# Phase shift, demodulation and the phase-modulation lifetime inequality

## Statement

A generation rate $g(t)=g_0[1+M\cos\omega t]$ with $0<M\le 1$ drives a linear luminescent system. Once transients have decayed, the emission is

$$I(t)=I_0\,[1+mM\cos(\omega t-\varphi)].$$

Here $\varphi$ is the phase lag, positive when the emission trails the drive, and $m>0$ is the demodulation ratio. The phasor is $P=me^{-i\varphi}=G-iS$, and it is plotted as the point $(G,S)=(m\cos\varphi,\;m\sin\varphi)$. For $0<\varphi<\pi/2$ and $m<1$ the two apparent lifetimes are

$$\tau_\varphi=\frac{\tan\varphi}{\omega},\qquad \tau_m=\frac1\omega\sqrt{\frac1{m^2}-1}.$$

1. **One first-order species of lifetime $\tau$:** $\tan\varphi=\omega\tau$ and $m=(1+\omega^2\tau^2)^{-1/2}=\cos\varphi$. The phasor lies on the semicircle $(G-\tfrac12)^2+S^2=\tfrac14$, $S>0$, and $\tau_\varphi=\tau_m=\tau$.
2. **A finite sum of exponentials with positive weights and at least two different lifetimes:** $m<\cos\varphi$. The phasor lies inside the semicircle, and $\tau_\varphi<\tau_m$.

The problems below prove both parts, show what a negative weight can do, and apply the result to semiconductor layers.

## Problem 1. One first-order species

In a uniform p-type layer the hole density is held constant. The excess electron density $n$ then obeys $\dot n=g(t)-n/\tau$, and the emission is $I=kn$ with constant $k$. Show that $\tan\varphi=\omega\tau$ and $m=\cos\varphi$.

**Solution.** Write the drive as $g_0[1+M\,\mathrm{Re}\,e^{i\omega t}]$. The constant part gives $n=g_0\tau$. For the oscillating part, the trial form $n=\mathrm{Re}(Ae^{i\omega t})$ gives $(i\omega+1/\tau)A=g_0M$. Hence

$$n(t)=g_0\tau\left[1+M\,\mathrm{Re}\,\frac{e^{i\omega t}}{1+i\omega\tau}\right].$$

Any other solution differs from this one by a multiple of $e^{-t/\tau}$, which decays. The phasor is therefore $P=1/(1+i\omega\tau)$. Its denominator has modulus $\sqrt{1+\omega^2\tau^2}$ and argument $\arctan\omega\tau$, so

$$\tan\varphi=\omega\tau,\qquad m=\frac1{\sqrt{1+\omega^2\tau^2}}=\frac1{\sqrt{1+\tan^2\varphi}}=\cos\varphi.$$

Then $m^2=m\cos\varphi$, that is $G^2+S^2=G$, which is the circle of part 1. Both definitions of the apparent lifetime return $\tau$.

## Problem 2. Several independent species

A layer has regions $i=1,\dots,N$ that exchange no carriers. Region $i$ receives generation $b_ig(t)$, has lifetime $\tau_i$ and emits $k_in_i$, with $b_i,k_i>0$. Put $a_i=k_ib_i$ and $x_i=\omega\tau_i$. Show that

$$P=\sum_i\frac{f_i}{1+ix_i},\qquad f_i=\frac{a_i\tau_i}{\sum_ja_j\tau_j}.$$

**Solution.** By Problem 1, region $i$ contributes

$$I_i(t)=a_ig_0\tau_i\left[1+M\,\mathrm{Re}\,\frac{e^{i\omega t}}{1+ix_i}\right].$$

The steady parts add to $I_0=g_0\sum_ja_j\tau_j$. Dividing the summed oscillating parts by $I_0M$ gives the stated $P$. The weights $f_i$ are the fractions of the steady emission; they are positive and add to 1. After a short pulse the same layer emits in proportion to $\sum_ia_ie^{-t/\tau_i}$, so this is the sum of exponentials named in part 2.

Separating real and imaginary parts,

$$G=\sum_i\frac{f_i}{1+x_i^2},\qquad S=\sum_i\frac{f_ix_i}{1+x_i^2}.$$

Both are positive, so $0<\varphi<\pi/2$.

## Problem 3. The phasor lies inside the semicircle

For the phasor of Problem 2, define $D=G-m^2$. Show that

$$D=\sum_{i<j}f_if_j\frac{(x_i-x_j)^2}{(1+x_i^2)(1+x_j^2)},\qquad \left(G-\tfrac12\right)^2+S^2=\tfrac14-D.$$

**Solution.** The second relation follows from $m^2=G^2+S^2$ by completing the square.

For the first, let $P_i=1/(1+ix_i)$. Each $P_i$ lies on the semicircle, so $\mathrm{Re}\,P_i=|P_i|^2$ and

$$D=\sum_if_i|P_i|^2-\Big|\sum_if_iP_i\Big|^2.$$

Since $\sum_jf_j=1$, the first sum equals $\tfrac12\sum_{i,j}f_if_j(|P_i|^2+|P_j|^2)$. The second term is $\sum_{i,j}f_if_j\,\mathrm{Re}(P_iP_j^*)$. Their difference is

$$D=\tfrac12\sum_{i,j}f_if_j|P_i-P_j|^2=\sum_{i<j}f_if_j|P_i-P_j|^2.$$

Inserting

$$P_i-P_j=\frac{i(x_j-x_i)}{(1+ix_i)(1+ix_j)}$$

gives the stated sum. Every term is non-negative, and a term vanishes only if its two lifetimes are equal. With two different lifetimes present, $D>0$ and the point is inside the semicircle. Dividing $m^2<G=m\cos\varphi$ by $m$ gives $m<\cos\varphi$.

## Problem 4. The lifetime inequality

Show that any phasor with $G>0$, $S>0$ and $m<1$ satisfies

$$\omega^2(\tau_m^2-\tau_\varphi^2)=\frac{(G-m^2)(G+m^2)}{m^2G^2},$$

and deduce part 2 of the statement.

**Solution.** From the definitions, $\omega\tau_\varphi=S/G$ and $\omega^2\tau_m^2=1/m^2-1$. Thus

$$\omega^2(\tau_m^2-\tau_\varphi^2)=\frac1{m^2}-\frac{G^2+S^2}{G^2}=\frac1{m^2}-\frac{m^2}{G^2}=\frac{G^2-m^4}{m^2G^2},$$

and the numerator factorises as stated. The sign is that of $D=G-m^2$.

For positive weights, Problem 2 gives $G>0$ and $S>0$. Also $G<1$, because each $1/(1+x_i^2)<1$, so $m^2\le G<1$ and $\tau_m$ is real. With at least two different lifetimes $D>0$, hence $\tau_\varphi<\tau_m$. With one lifetime $D=0$ and the two agree.

## Problem 5. Two steps in series

Carriers are generated in a barrier and captured by a quantum well without return:

$$\dot n_b=g(t)-\frac{n_b}{\tau_b},\qquad \dot n_w=k_cn_b-\frac{n_w}{\tau_w}.$$

The densities are per unit area, $1/\tau_b$ includes the capture rate constant $k_c$, and the detected emission is proportional to $n_w$. Put $u=\omega\tau_b$ and $v=\omega\tau_w$. Show that the phasor lies outside the semicircle, that $\tau_\varphi>\tau_m$ if $uv<1$, and that

$$u+v=\frac{\sin\varphi}m,\qquad uv=1-\frac{\cos\varphi}m.$$

**Solution.** The barrier population drives the well, so the factors of Problem 1 multiply:

$$P=\frac1{(1+iu)(1+iv)}=\frac1{(1-uv)+i(u+v)}.$$

Therefore

$$m^2=\frac1{(1+u^2)(1+v^2)},\qquad G=(1-uv)m^2,\qquad S=(u+v)m^2.$$

It follows that $G-m^2=-uv\,m^2<0$, so the point is outside the circle. If $uv<1$, then $G>0$, and Problem 4 gives $\tau_\varphi>\tau_m$. Inserting $G=m\cos\varphi$ and $S=m\sin\varphi$ gives the two inversion formulas.

There is no conflict with part 2. For $\tau_b\ne\tau_w$ the pulse response is proportional to $(e^{-t/\tau_w}-e^{-t/\tau_b})/(\tau_w-\tau_b)$, in which one exponential has a negative weight.

## Problem 6. Semiconductor luminescence at 40 MHz

Two model semiconductor layers are excited at 40 MHz.

- **Layer A** has two independent regions as in Problem 2, with assumed lifetimes 1.5 ns and 7 ns. The first supplies an assumed fraction 0.4 of the steady emission.
- **Layer B** gives the made-up readings $\varphi=50^\circ$ and $m=0.70$, taken as free of error.

Find the apparent lifetimes of both layers. Decide whether independent regions can explain layer B, and if they cannot, fit the series model of Problem 5.

**Solution.** The angular frequency is $\omega=2\pi\nu$, with $\nu$ the modulation frequency. For layer A, $x_1=0.377$ and $x_2=1.76$. The sums of Problem 2 give $G=0.497$ and $S=0.390$, from which $m=\sqrt{G^2+S^2}$ and $\tan\varphi=S/G$. For layer B, $G=m\cos\varphi$ follows from the readings.

| Quantity | Layer A | Layer B |
|---|---|---|
| $\varphi$ (degrees) | 38.1 | 50 |
| $m$ | 0.631 | 0.70 |
| $\cos\varphi$ | 0.787 | 0.643 |
| $D=G-m^2$ | 0.0980 | −0.0400 |
| $\tau_\varphi$ (ns) | 3.12 | 4.74 |
| $\tau_m$ (ns) | 4.89 | 4.06 |

Layer A has $m<\cos\varphi$ and $\tau_\varphi<\tau_m$, as its positive weights require.

Layer B has $m>\cos\varphi$ and $\tau_\varphi>\tau_m$. By Problems 3 and 4, no finite set of independent first-order regions with positive weights can produce these readings, whatever its lifetimes.

The demodulation ratio $m$ is plotted against the phase lag $\varphi$, with the single-lifetime curve $m=\cos\varphi$ and the points of both layers at 40 MHz. The two regions of layer A, with lifetimes 1.5 ns and 7 ns, lie on the curve when taken separately, but their combined emission, with a fraction 0.4 from the first, lies below it. Layer B lies above the curve, on the side that positive weights cannot reach.

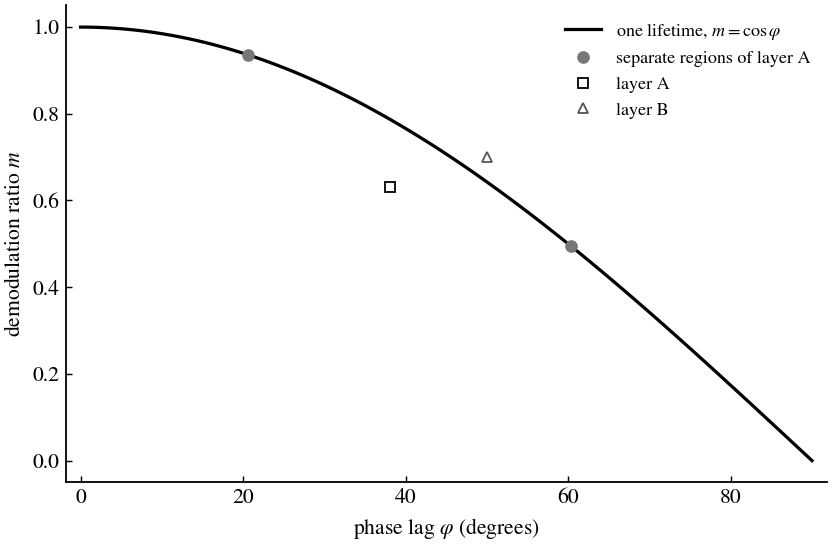

For the series model, $u$ and $v$ are the roots of

$$x^2-\frac{\sin\varphi}m\,x+1-\frac{\cos\varphi}m=0.$$

The roots are 1.01 and 0.0806, both real and positive. Dividing by $\omega$ gives the time constants 4.03 ns and 0.321 ns. Exchanging $u$ and $v$ leaves $P$ unchanged, so this reading does not tell which constant belongs to the barrier and which to the well.